# Reading screening constants from L1 and L2 levels

Let $T_s$ and $T_p$ be the positive energies needed to remove a $2s$ electron (level L1) and a $2p_{1/2}$ electron (level L2) from an atom. The model gives both levels a hydrogen-like form with a screened charge:

$$T_l=\frac{R\,(Z-\sigma_l)^2}{n^2},\qquad R=\tfrac12E_h,\qquad n=2 .$$

It has no separate relativistic term, so the $\sigma_l$ are effective numbers defined by this formula.

From one neutral atom to the next, both nuclear charge and electron number grow. The model therefore lets the screening grow linearly, at the same rate for both levels:

$$\sigma_l(Z)=(1-g)Z+b_l .$$

The unknowns are $g$, $b_s$ and $b_p$. An isoelectronic sequence with constant screening is the case $g=1$.

## The data

These readings were made for the exercise and rounded to whole electronvolts. Each has an independent standard uncertainty $u=$ 1 eV, rounding included.

| Element | $Z$ | $T_s$ (eV) | $T_p$ (eV) |
|---|---|---|---|
| Cu | 29 | 1096 | 948 |
| Br | 35 | 1814 | 1626 |
| Nb | 41 | 2717 | 2484 |
| Ag | 47 | 3799 | 3521 |

**Predict:** which function of $T_l$ turns the model into straight lines?

## Step 1: take square roots

Define $y_l=n\sqrt{T_l/R}$. For $Z>\sigma_l$,

$$y_l=Z-\sigma_l=gZ-b_l .$$

The two lines are parallel. Their separation is

$$D=y_s-y_p=b_p-b_s=\sigma_p-\sigma_s,$$

which is the screening doublet law: $\sqrt{T_s}-\sqrt{T_p}=\sqrt R\,D/n$ does not depend on $Z$.

The four readings give $D=$ 1.256, 1.229, 1.239 and 1.246, in order of $Z$.

**Predict:** does the interval $T_s-T_p$ grow as $Z^2$ or as $Z$?

Factor the difference of squares:

$$T_s-T_p=\frac{R}{n^2}\,D\,(2gZ-b_s-b_p).$$

The $Z^2$ terms cancel, and the interval is linear in $Z$. For shells $n\ne n'$ in an isoelectronic sequence with constant screening, the coefficient $R(1/n^2-1/n'^2)$ of $Z^2$ survives.

## Step 2: fit the parallel lines

Give all $y$ values equal weight and minimise

$$\sum_i\left[(y_{si}-gZ_i+b_s)^2+(y_{pi}-gZ_i+b_p)^2\right].$$

Let bars denote means over the $N=4$ elements, $d_i=Z_i-\bar Z$ and $S=\sum_i d_i^2$. Setting the derivatives with respect to $b_s$ and $b_p$ to zero gives $b_l=g\bar Z-\bar y_l$. The derivative with respect to $g$ then gives

$$g=\frac{1}{2S}\sum_i d_i\,(y_{si}+y_{pi}).$$

**Predict:** will an error in $g$ spoil $D$?

It drops out, because $D=b_p-b_s=\bar y_s-\bar y_p$.

Step 2 is drawn here as $y_l$ against $Z$: the eight values from the readings and the fitted lines $gZ-b_l$, with $g=$ 0.8598, $b_s=$ 6.991 and $b_p=$ 8.233. On this scale the points lie on their lines, and the vertical gap between the lines is $D=$ 1.243 at every $Z$.

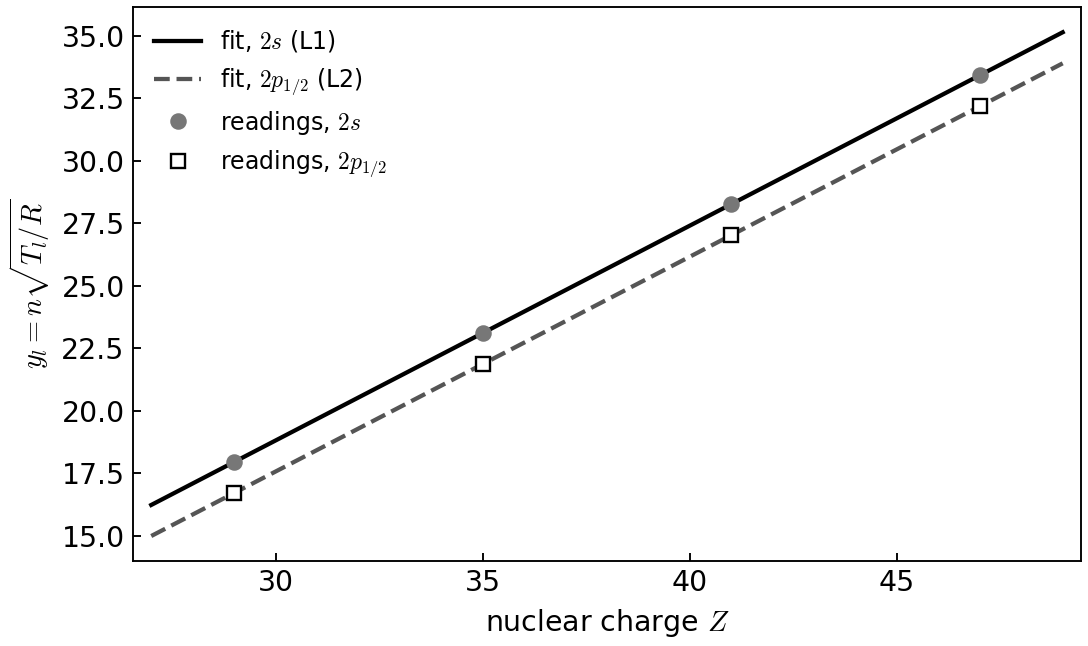

## Step 3: carry the errors through

To first order in $u$, differentiating the square root gives

$$u_{li}=\frac{n\,u}{2\sqrt{R\,T_{li}}}.$$

The fitted parameters are linear in the $y$ values, so independent errors add in squares:

$$u_g^2=\frac{1}{4S^2}\sum_i d_i^2\,(u_{si}^2+u_{pi}^2),\qquad
u_D^2=\frac1{N^2}\sum_i(u_{si}^2+u_{pi}^2).$$

For $b_s$, write $q_i=\bar Z d_i/(2S)$. The coefficient of $y_{si}$ is $q_i-1/N$ and that of $y_{pi}$ is $q_i$, hence

$$u_{b_s}^2=\sum_i\left[(q_i-1/N)^2u_{si}^2+q_i^2u_{pi}^2\right].$$

Exchange $s$ and $p$ for $u_{b_p}$.

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $g$ | 0.8598 | 0.0004 |
| $b_s$ | 6.991 | 0.015 |
| $b_p$ | 8.233 | 0.015 |
| $D$ | 1.2426 | 0.0045 |

The difference $D$ is fixed more tightly than either $b_l$: the error of $g$ enters both $b_l$ through $g\bar Z$ and cancels between them.

**Predict:** what if every energy carries the same zero-point error $\varepsilon$?

Now the errors are correlated and must be added with their signs:

$$\delta D=\frac{n\varepsilon}{2N\sqrt R}\sum_i\left(\frac1{\sqrt{T_{si}}}-\frac1{\sqrt{T_{pi}}}\right).$$

Since $T_s>T_p$, a positive $\varepsilon$ lowers $D$. For $\varepsilon=$ 1 eV the shift is −3.5 × 10⁻⁴, smaller in magnitude than $u_D$.

## Step 4: check the answer

All eight residuals $y_{li}-(gZ_i-b_l)$ are smaller than twice their $u_{li}$.

The fitted parameters also predict the slope of the interval:

$$\frac{d(T_s-T_p)}{dZ}=\frac{2RgD}{n^2}= 7.27\ \text{eV per unit }Z .$$

A least-squares line through the four raw intervals has slope 7.25 eV. Each interval has uncertainty $\sqrt2\,u$, so this slope has uncertainty $\sqrt2\,u/\sqrt S=$ 0.11 eV. The two slopes agree within that uncertainty.